## The flat outer surface in the smoothing of an oxidation front

**Student:** A ripple of wavenumber $q$ on the silicon–oxide interface is said to decay at the rate

$$\sigma_0=\frac{Vk/D}{1+[k/(Dq)]\tanh qX},$$

with $V$ the silicon recession speed, $k$ the interface rate constant, $D$ the oxidant diffusivity and $X$ the oxide thickness. That assumes a flat outer surface, yet uneven oxidation makes uneven amounts of oxide. Where does flatness enter?

**Lecturer:** In one boundary condition. Measure $z$ outward from the mean interface. Put the interface at $z=a\cos qx$ and the outer surface at $z=X+s\cos qx$, and linearize in $a$ and $s$. Neglect stress. Let the oxidant concentration $C$ obey Laplace's equation (quasi-steady diffusion), with $C$ fixed on the outer surface and $D\,\partial_nC=kC$ at the interface, the normal pointing into the oxide. Writing $C=C_i+Gz+f(z)\cos qx$ gives

$$f''=q^2f,\qquad f(X)=-Gs,\qquad Df'(0)=k\,[Ga+f(0)].$$

Flatness sets $s=0$ in the middle equation.

**Student:** Then keep $s$.

**Lecturer:** Take $f=b\sinh q(X-z)-Gs\cosh q(X-z)$ and fix $b$ by the interface condition. The local recession speed is proportional to the flux, so

$$\dot a=-\frac{Vf'(0)}{G}=-\sigma_0\left(a-\frac{s}{\cosh qX}\right).\tag{1}$$

From here on take the diffusion-limited case $k\to\infty$, where $\sigma_0=Vq\coth qX$.

**Student:** That is one equation for two amplitudes. What determines $s$?

**Lecturer:** Volume balance. Let unit thickness of silicon yield a thickness $\beta>1$ of oxide, and assume that oxide columns rise vertically, without lateral flow. Then $\dot X=\beta V$ and $\dot s=-(\beta-1)\dot a$. Starting from $a=a_0$, $s=0$ at $X=X_0$, we get $s=(\beta-1)(a_0-a)$. With $u=qX$, $u_0=qX_0$ and $\gamma=1-1/\beta$, equation (1) becomes

$$\frac{da}{du}=-\frac{\coth u}{\beta}\,a+\gamma\,\frac{a_0-a}{\sinh u}.\tag{2}$$

Dropping the last term gives the flat-surface amplitude $a_f=a_0(\sinh u_0/\sinh u)^{1/\beta}$.

**Student:** But $s$ grows while $a$ shrinks. Surely that term takes over.

**Lecturer:** Compare the exponents for a thick oxide, $u_0\gg1$. With $\Delta=u-u_0$, the ripple falls as $e^{-\Delta/\beta}$, while $s$ saturates and its weight $1/\cosh u\approx2e^{-u}$ falls faster. To first order in $e^{-u_0}$, equation (1) gives for the rate $\sigma=-\dot a/a$

$$\frac{\sigma}{\sigma_0}=1-2(\beta-1)\,e^{-u_0}\left(e^{-\gamma\Delta}-e^{-\Delta}\right).$$

The fractional reduction peaks at $\Delta=\beta\ln(1/\gamma)$, where it equals $2\gamma^\beta e^{-u_0}$.

**Student:** A small error in the rate could still accumulate.

**Lecturer:** Put $a=a_f(1+\varepsilon)$. Equation (2) gives $d\varepsilon/du=\gamma\,(a_0/a_f-1-\varepsilon)/\sinh u$, so

$$\varepsilon=\frac{\gamma}{\tanh^\gamma(u/2)}\int_{u_0}^{u}\tanh^\gamma(w/2)\,\frac{a_0/a_f(w)-1}{\sinh w}\,dw.$$

The integrand is positive, so more ripple survives than a flat surface predicts. To first order in $e^{-u_0}$,

$$\varepsilon_1=2e^{-u_0}\left[1-e^{-\gamma\Delta}-\gamma\left(1-e^{-\Delta}\right)\right].$$

**Student:** How much is that?

**Lecturer:** Take a model oxide with an assumed $\beta$ of 2.2, growing from 500 nm to 1000 nm. The last three columns refer to the final thickness.

| Wavelength $2\pi/q$ (nm) | $u_0$ | Peak rate reduction, first order (%) | $a_f/a_0$ | $\varepsilon_1$ (%) | $\varepsilon$ (%) |
|---|---|---|---|---|---|
| 500 | 6.28 | 0.0984 | 0.0575 | 0.158 | 0.158 |
| 1000 | 3.14 | 2.28 | 0.240 | 2.57 | 2.55 |
| 2000 | 1.57 | 11.0 | 0.480 | 5.96 | 6.02 |

In this column model the amplitude correction stays below a tenth in all three cases. However long oxidation continues, $\varepsilon_1$ rises no higher than its limit $(2/\beta)\,e^{-qX_0}$.

Does the correction keep growing for ripples longer than those in the table? The plot shows $\varepsilon$ and $\varepsilon_1$ against wavelength for growth from 500 to 1000 nm with $\beta$ = 2.2, together with the limit that $\varepsilon_1$ would reach if oxidation went on. The first-order form follows the full result up to a wavelength of about 2000 nm and then falls below it, since $u_0$ is no longer large, while $\varepsilon$ itself stays under a tenth and levels off near 5.9%.

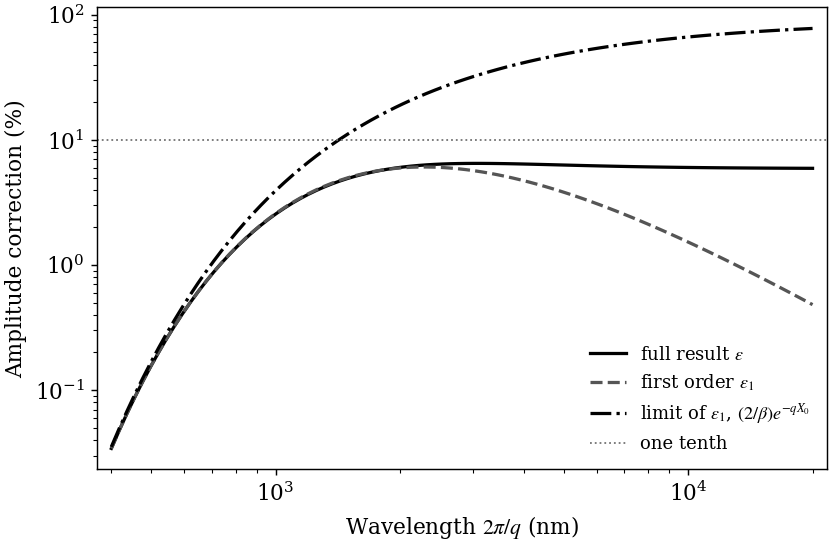

